# Spin polarization at the two zeros of β

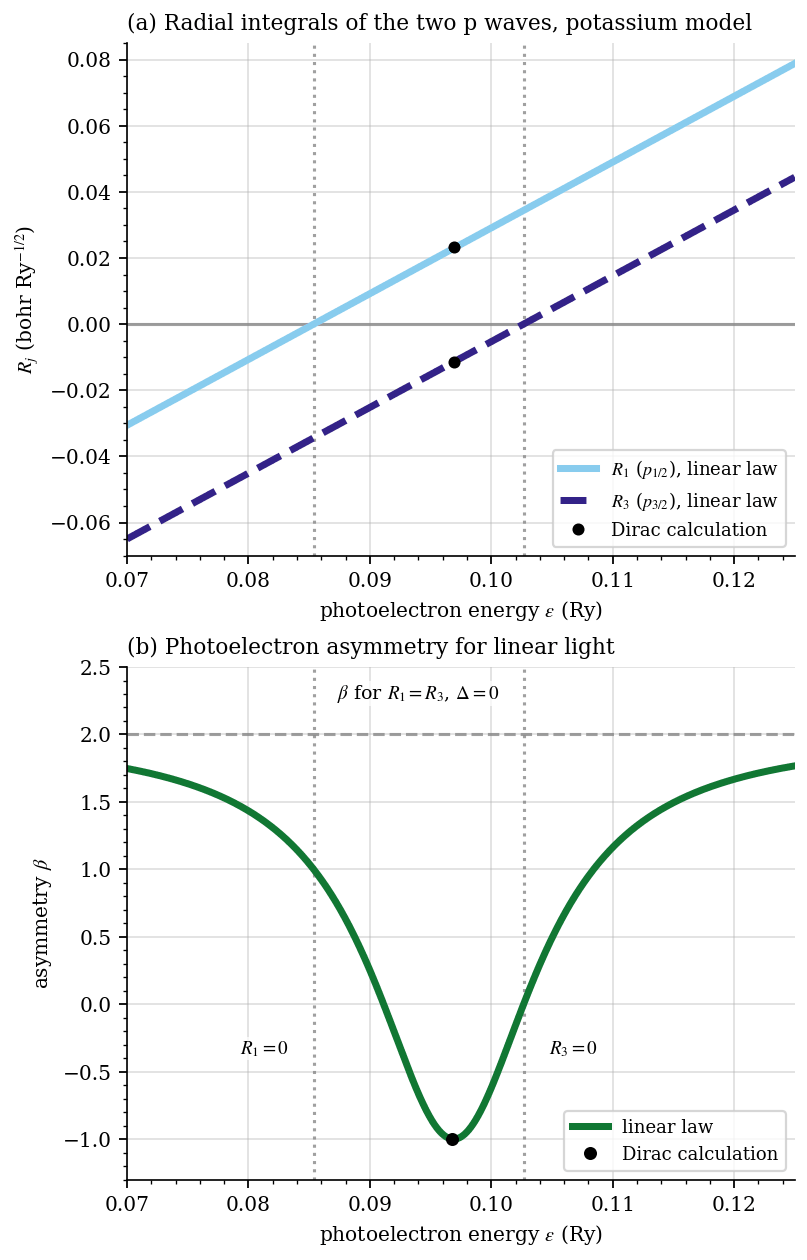

## Exercise

The curves describe photoionization of the 4s electron of potassium, modelled as one Dirac electron in a frozen K⁺ core with local exchange. $R_1$ and $R_3$ are the radial dipole integrals into the $p_{1/2}$ and $p_{3/2}$ continua. Their phase difference $\Delta$ is only 0.013 rad and may be neglected.

In panel (b), $\beta$ passes through zero twice. At both energies, linearly polarized light ejects electrons isotropically.

Now keep the atoms unpolarized, but switch to circular light of helicity $+1$ and collect electrons over all angles. With the spin axis along the beam, and common factors dropped, the amplitudes are:

| initial spin | final spin up | final spin down |
|---|---|---|
| up | $R_3$ | $0$ |
| down | $\sqrt2\,(R_3-R_1)/3$ | $(R_3+2R_1)/3$ |

The two routes to final spin up add as intensities.

1. Estimate the spin polarization $\mathcal P=(N_\uparrow-N_\downarrow)/(N_\uparrow+N_\downarrow)$ at each zero of $\beta$.
2. Could a measurement of the total electron yield tell the two energies apart?

## Solution

**The left-hand zero.** Carry the energy of this crossing up to panel (a). It falls between the dotted lines, where the two integrals have opposite signs. In units of $10^{-3}$ bohr Ry$^{-1/2}$, the lines give roughly $R_1\approx 11$ and $R_3\approx-23$. The intensities are then

$$N_\uparrow\approx 23^2+\tfrac29\,(34)^2\approx 529+257=786,$$

$$N_\downarrow\approx\tfrac19\,(-23+22)^2\approx 0.1 .$$

So $\mathcal P\approx+1$: practically every electron leaves with its spin along the helicity.

The estimate is more robust than the readings themselves. The spin-down amplitude is passing through zero, so an error in it enters only as a square. Even if both integrals are misread by 2 units in the same direction, $\mathcal P$ stays above 0.98.

**The right-hand zero.** This crossing lies on a dotted line, and panel (a) shows which integral vanishes there. Only the other one survives, and its size cancels:

$$\mathcal P=\frac{\tfrac29R_1^2-\tfrac49R_1^2}{\tfrac29R_1^2+\tfrac49R_1^2}=-\frac13 .$$

The polarization has changed sign as well as size, although $\beta$ is the same.

**The yield.** The two lines in panel (a) are parallel, so their vertical separation $g=R_1-R_3$ is the same at both energies. On the left, the readings fit $R_3=-2R_1$, which means $R_1=g/3$ and $R_3=-2g/3$. On the right, $R_1=g$ and $R_3=0$. The summed intensities are

$$\text{left: }\ \tfrac49g^2+\tfrac29g^2=\tfrac23g^2,\qquad \text{right: }\ \tfrac29g^2+\tfrac49g^2=\tfrac23g^2 .$$

The cross section also carries a factor of the photon energy. With the model's 4s binding energy of 0.40 Ry, this makes the right-hand yield only about 2% larger. The total yield is therefore a poor discriminator, whereas the spin separates the two energies clearly.

**Why full polarization sits at a zero of β.** For negligible $\Delta$, the asymmetry factorizes:

$$\beta=\frac{2R_3\,(R_3+2R_1)}{R_1^2+2R_3^2}.$$

Both factors appear in the table. One is the amplitude for an initially spin-up electron; the other is proportional to the only amplitude that produces spin-down electrons. Each zero of $\beta$ switches off one of them. A scan with linear light, without any spin detector, thus narrows the search for fully polarized electrons to two energies. Choosing between them requires the order in which $R_1$ and $R_3$ vanish, or one spin measurement with circular light.

The energies themselves belong to this model: they shift strongly with the exchange potential, and its spin–orbit coupling is too strong for real potassium. The values $+1$ and $-\tfrac13$ depend only on the ratio of the two integrals at each crossing, as long as $\Delta$ remains small.